# Saturation voltage across all inversion levels

**Student:** In strong inversion I derive a saturation voltage from the point where the channel charge vanishes at the drain. In weak inversion the current approaches its limit exponentially. Why should one formula cover both?

**Lecturer:** Because one relation between charge and voltage covers both, and saturation can be defined through the charge. Let us state the premises for a long n-channel transistor of width $W$ and length $L$. Every potential is measured from the body, and $x$ runs from the source at $0$ to the drain at $L$.

1. The electrons form a sheet. $Q(x)>0$ is the magnitude of their charge per area, and $\psi(x)$ is the surface potential.
2. The electrons follow Boltzmann statistics, $Q=Q_0\,e^{(\psi-V)/\phi_t}$, with $\phi_t=k_BT/q_e$. Here $V(x)$ is their quasi-Fermi potential, with $V(0)=V_S$ and $V(L)=V_D$, and $Q_0$ is a constant.
3. The mobility $\mu$ is constant, the state is steady, and no electrons are lost between source and drain. The current $I$ into the drain terminal is then the same at each $x$.
4. The depletion charge per area has magnitude $Q_B=B_0+(n-1)C_{ox}\psi$ over the range of $\psi$ used, with constants $B_0$ and $n>1$. $C_{ox}$ is the oxide capacitance per area.
5. The gate field is treated in one dimension, and $L$ does not depend on the drain voltage.

**Student:** You wrote a quasi-Fermi potential. I expected drift and diffusion. Which one drives the current?

**Lecturer:** The gradient of $V$ contains both. The current is
$$I=\mu WQ\,\frac{dV}{dx}. \tag{1}$$
Premise 2 gives $V=\psi-\phi_t\ln(Q/Q_0)$, hence
$$\frac{dV}{dx}=\frac{d\psi}{dx}-\frac{\phi_t}{Q}\frac{dQ}{dx}.$$
Put this into (1):
$$I=\mu W\left(Q\frac{d\psi}{dx}-\phi_t\frac{dQ}{dx}\right).$$
The first term is drift. The second is diffusion with the Einstein relation $D=\mu\phi_t$. When $Q$ falls towards the drain, the second term is positive.

**Student:** Then I need $Q$ as a function of $V$, and the surface potential is in the way.

**Lecturer:** The gate removes it. With flat-band voltage $V_{FB}$, the charge balance across the oxide reads
$$V_G-V_{FB}-\psi=\frac{Q+Q_B}{C_{ox}}.$$
Insert premise 4 and solve for $Q$:
$$Q=C_{ox}(V_G-V_{FB})-B_0-nC_{ox}\psi=nC_{ox}(\psi_P-\psi),$$
$$\psi_P=\frac{V_G-V_{FB}-B_0/C_{ox}}{n}.$$
So $\psi=\psi_P-Q/(nC_{ox})$, and the Boltzmann relation becomes
$$V=\psi_P-\frac{Q}{nC_{ox}}-\phi_t\ln\frac{Q}{Q_0}. \tag{2}$$

**Student:** There is a linear term and a logarithm. How do I compare them?

**Lecturer:** Choose a unit of charge. The convention here is
$$q=\frac{Q}{2nC_{ox}\phi_t}.$$
The linear term in (2) is then $2\phi_tq$. The logarithm splits into $\ln q$ and a constant, which we absorb into the pinch-off voltage
$$V_P=\psi_P-\phi_t\ln\frac{2nC_{ox}\phi_t}{Q_0}.$$
What remains is
$$V_P-V=\phi_t\,(2q+\ln q). \tag{3}$$

**Student:** Where does the 2 come from? If I had chosen $nC_{ox}\phi_t$ as the unit, it would be absent.

**Lecturer:** Yes, and your charge number would be twice mine, so the voltage would be the same. The factor belongs to the convention and must travel with it. The reason for this choice will appear in the current.

**Student:** Does (3) give one charge for each voltage? I cannot solve it with elementary functions.

**Lecturer:** It does. The derivative of $2q+\ln q$ is $2+1/q>0$. The function rises from $-\infty$ as $q\to0$ to $+\infty$ as $q\to\infty$, so each value of $V_P-V$ belongs to one positive $q$. Raising $V$ at a fixed gate voltage lowers $q$.

Now write (3) at the source and at the drain, and subtract. $V_P$ is the same at both ends because the gate is common, so
$$V_{DS}=V_D-V_S=\phi_t\left[2(q_s-q_d)+\ln\frac{q_s}{q_d}\right]. \tag{4}$$

**Student:** Good. Saturation means that the drain end is empty, so I set $q_d=0$.

**Lecturer:** Look at the logarithm in (4).

**Student:** It diverges. So an empty drain end needs an infinite drain voltage?

**Lecturer:** Under these premises, yes. A finite saturation voltage requires a finite remainder of charge. Define the edge of saturation by
$$q_d=\varepsilon q_s,\qquad 0<\varepsilon<1,$$
with $\varepsilon$ chosen once and kept at all inversion levels.

**Student:** That looks arbitrary. Why a ratio of charges, and not a property I can measure at the terminals?

**Lecturer:** It is a property of the terminals: a ratio of two conductances. To show that, we need the current. Differentiate (3) at fixed gate voltage:
$$dV=-\phi_t\left(2+\frac1q\right)dq.$$
Integrate (1) along the channel, where $I$ is constant:
$$IL=\mu W\int_{V_S}^{V_D}Q\,dV
=2n\mu C_{ox}\phi_t^2W\int_{q_d}^{q_s}q\left(2+\frac1q\right)dq.$$
The minus sign in $dV$ has exchanged the limits. The integrand is $2q+1$, so
$$I=I_{spec}\left[(q_s^2+q_s)-(q_d^2+q_d)\right],\qquad I_{spec}=2n\mu C_{ox}\phi_t^2\frac WL. \tag{5}$$
This is where the convention pays: the quadratic and the linear term both have coefficient 1.

**Student:** And the conductances?

**Lecturer:** Hold the gate and the source fixed and move the drain. Then $q_s$ is fixed, and the differential above gives
$$\frac{dq_d}{dV_D}=-\frac{q_d}{\phi_t(2q_d+1)}.$$
From (5), the output conductance is
$$g_{ds}=\frac{\partial I}{\partial V_D}=-I_{spec}(2q_d+1)\frac{dq_d}{dV_D}=\frac{I_{spec}}{\phi_t}\,q_d.$$
The same calculation at the source, with gate and drain fixed, gives the source transconductance
$$g_{ms}=-\frac{\partial I}{\partial V_S}=\frac{I_{spec}}{\phi_t}\,q_s.$$
Therefore
$$\frac{g_{ds}}{g_{ms}}=\frac{q_d}{q_s}.$$
The condition $q_d=\varepsilon q_s$ says that the output conductance has fallen to the fraction $\varepsilon$ of the source transconductance. That statement has the same meaning in weak and in strong inversion.

**Student:** I accept the definition. Then I substitute it into (4). The difference becomes $q_s(1-\varepsilon)$, and in the logarithm $q_s$ cancels.

**Lecturer:** That is the result:
$$\boxed{V_{DSsat}=\phi_t\left[2q_s(1-\varepsilon)+\ln\frac1\varepsilon\right]} \tag{6}$$
At fixed $q_s$, the right side of (4) falls as $q_d$ rises. So $V_{DS}\ge V_{DSsat}$ is equivalent to $q_d\le\varepsilon q_s$.

**Student:** But if a fraction $\varepsilon$ of the charge remains at the drain, do I lose the same fraction of the current?

**Lecturer:** Let us calculate it. At fixed $q_s$, the limit of (5) for $q_d\to0$ is the forward current
$$I_F=I_{spec}(q_s^2+q_s).$$
At the edge of saturation, the missing fraction is
$$\delta=1-\frac{I}{I_F}=\frac{\varepsilon^2q_s^2+\varepsilon q_s}{q_s^2+q_s}=\varepsilon\,\frac{1+\varepsilon q_s}{1+q_s}.$$
Its derivative is
$$\frac{d\delta}{dq_s}=-\frac{\varepsilon(1-\varepsilon)}{(1+q_s)^2}<0.$$
So $\delta$ falls steadily from $\varepsilon$ for $q_s\to0$ to $\varepsilon^2$ for $q_s\to\infty$. The loss of current stays below $\varepsilon$ at every finite inversion level.

**Student:** So a fixed charge ratio is not a fixed current ratio.

**Lecturer:** Correct. Equation (6) with constant $\varepsilon$ belongs to the charge criterion, or equally to the conductance criterion. If you prescribe $\delta$ instead, $\varepsilon$ becomes a function of $q_s$ through the expression for $\delta$.

**Student:** Now weak inversion. People say the saturation voltage there does not depend on the gate. But (6) contains $q_s$, and $q_s$ depends on the gate.

**Lecturer:** Then let us find out how strongly. From the expressions for $\psi_P$ and $V_P$, with $n$ and $Q_0$ constant,
$$\frac{dV_P}{dV_G}=\frac1n.$$
At fixed $V_S$, equation (3) gives $dV_P=\phi_t(2+1/q_s)\,dq_s$, so
$$\frac{dq_s}{dV_G}=\frac{1}{n\phi_t}\,\frac{q_s}{2q_s+1}.$$
Differentiate (6):
$$\frac{dV_{DSsat}}{dV_G}=2\phi_t(1-\varepsilon)\frac{dq_s}{dV_G}=\frac{1-\varepsilon}{n}\,\frac{2q_s}{2q_s+1}. \tag{7}$$
For $q_s\to0$ this slope vanishes, and (6) tends to the floor
$$V_{DSsat}\to\phi_t\ln\frac1\varepsilon .$$
The gate dependence disappears in that limit. At small finite $q_s$, the slope is proportional to $q_s$ to leading order.

**Student:** What holds the floor up? There is hardly any charge in the channel.

**Lecturer:** The ratio of charges holds it up, not their amount. For $q_s\ll1$, the linear term in (3) drops out to leading order, and $q\propto e^{-V/\phi_t}$ at fixed gate voltage. To reduce the charge by the factor $\varepsilon$, the quasi-Fermi potential must rise by $\phi_t\ln(1/\varepsilon)$, whatever the charge at the source.

**Student:** And in strong inversion? I would like to recover a voltage that follows the gate overdrive.

**Lecturer:** For $q_s\to\infty$ the slope (7) tends to $(1-\varepsilon)/n$, a constant. The saturation voltage then rises linearly with the gate voltage to leading order. In terms of charge, (6) is a straight line at all levels, with slope $2\phi_t(1-\varepsilon)$. You can also compare it with the pinch-off voltage:
$$\frac{V_{DSsat}}{V_P-V_S}=\frac{2q_s(1-\varepsilon)+\ln(1/\varepsilon)}{2q_s+\ln q_s}\to1-\varepsilon ,$$
because $\ln q_s/q_s\to0$.

**Student:** Should the limit not be 1? With vanishing drain charge, strong inversion gives $V_{DSsat}=V_P-V_S$.

**Lecturer:** That statement drops the logarithm in (3) and sets $q_d=0$. Our criterion leaves the charge $\varepsilon q_s$ at the drain, and in strong inversion this remainder is worth a voltage of $2\phi_t\varepsilon q_s$. It is the missing part. If you let $\varepsilon\to0$ after the limit $q_s\to\infty$, the ratio becomes 1.

**Student:** A circuit designer gives me a current, not a charge at the source. Can I get rid of $q_s$?

**Lecturer:** Define the inversion coefficient by the forward current,
$$IC=\frac{I_F}{I_{spec}}=q_s^2+q_s .$$
This quadratic equation has one positive root,
$$q_s=\frac{\sqrt{1+4\,IC}-1}{2}.$$
Put it into (6):
$$V_{DSsat}=\phi_t\left[(1-\varepsilon)\left(\sqrt{1+4\,IC}-1\right)+\ln\frac1\varepsilon\right]. \tag{8}$$
For small $IC$ the square root gives $\sqrt{1+4\,IC}-1\approx2\,IC$, so the excess over the floor is $2\phi_t(1-\varepsilon)IC$ to leading order. For large $IC$ the leading term is $2\phi_t(1-\varepsilon)\sqrt{IC}$.

The plot below shows (8) against $IC$ on logarithmic axes, together with the floor and the leading term for large $IC$, at a temperature of 300 K and with $\varepsilon=$ 0.05. The full result leaves the floor gradually and approaches the square-root line from above. The two limiting lines cross at $IC=$ 2.49, where the full curve lies clearly above both.

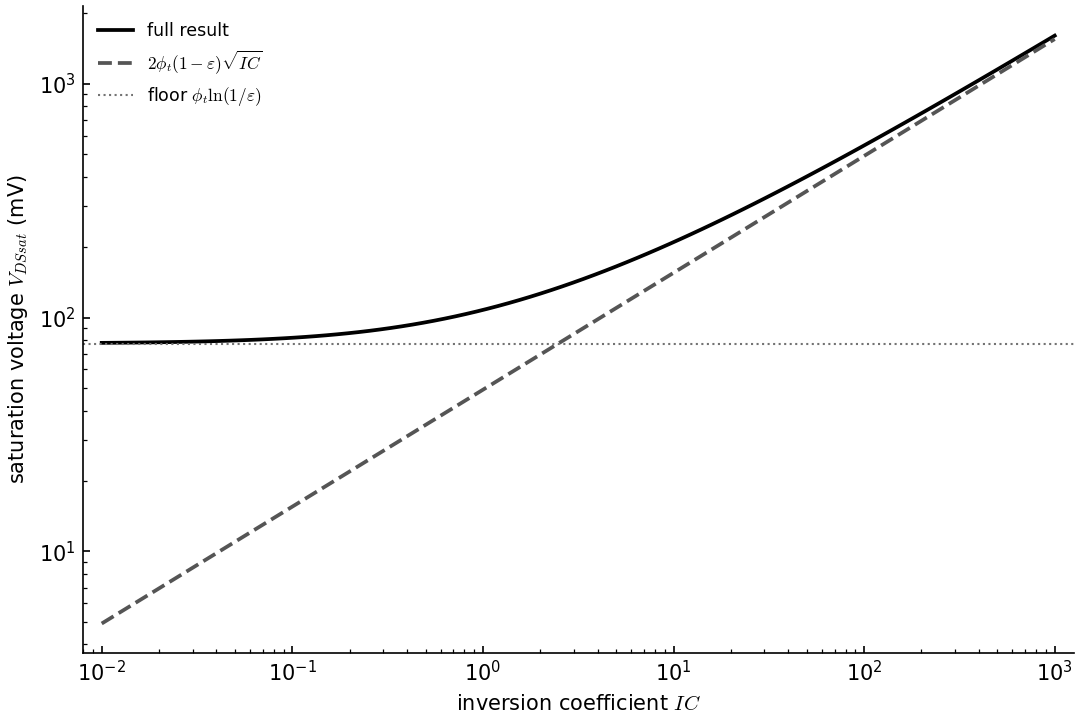

**Student:** So is it linear growth or square-root growth?

**Lecturer:** Both, in different variables. It is linear in the charge and, for large $q_s$, in the gate voltage. It grows as the square root of the current there, because the current grows as the square of the charge.

**Student:** Let me try to break it with a cascode. Two transistors are stacked, and the upper source does not sit at the body potential. Can I really add two equal saturation voltages?

**Lecturer:** Take two n-channel silicon transistors on a common body with the same $I_{spec}$, $n$ and $Q_0$, and the same threshold. The lower source is at body potential. The lower drain is the upper source, at potential $V_X$, and the upper drain is the output. Let the gates be biased so that both transistors have the same $IC$, and hence the same $q_s$.

The series connection forces equal currents. By (5), equal $I$ and equal $q_s$ require equal $q_d^2+q_d$. That function rises strictly for positive $q_d$, so the drain charges are equal too. By (4), both transistors then have the same $V_{DS}$, and they reach the edge of saturation together. At that edge,
$$V_X=V_{DSsat},\qquad V_{out}=2V_{DSsat}.$$

**Student:** And the raised source of the upper transistor? Its body effect has to go somewhere.

**Lecturer:** It goes into the gate bias. Equation (3) at the two sources, with equal $q_s$, gives
$$V_{P2}-V_X=V_{P1}-0\quad\Rightarrow\quad V_{P2}-V_{P1}=V_{DSsat}.$$
Since $dV_P/dV_G=1/n$ with constant $n$,
$$V_{G2}-V_{G1}=nV_{DSsat}.$$
The source has risen by $V_{DSsat}$, but the gate must rise by $n$ times as much. Equation (6) itself contains differences of $V$ at one gate voltage, so the raised source does not alter it.

**Student:** Then let us put in numbers for $IC=$ 1.

**Lecturer:** The temperature is 300 K, and we set the criterion at $\varepsilon=$ 0.05. For the gate bias we also need the slope factor of this model cascode, assumed to be $n=$ 1.3. The steps are:

- The thermal voltage is $\phi_t=$ 25.9 mV.
- The source charge is $q_s=(\sqrt5-1)/2=$ 0.618.
- The charge term in (6) is $2q_s(1-\varepsilon)=$ 1.17.
- The logarithm is $\ln(1/\varepsilon)=$ 3.00.
- Their sum is 4.17, so $V_{DSsat}=$ 108 mV for each transistor.

**Student:** The logarithm is the larger part. At this inversion coefficient, the floor still supplies more than half of the saturation voltage.

**Lecturer:** Yes. Now finish the cascode.

**Student:** The output needs at least $2V_{DSsat}=$ 216 mV above the lower source to keep both transistors in saturation at this inversion coefficient. The upper gate sits $nV_{DSsat}=$ 140 mV above the lower gate. And the current?

**Lecturer:** At the edge, the missing fraction is $\delta=$ 3.19 %, so the common current is $I=$ 0.968 $I_{spec}$. The output voltage and the current ratio follow from the premises, the temperature and the chosen $\varepsilon$. The gate spacing also rests on the assumed $n$.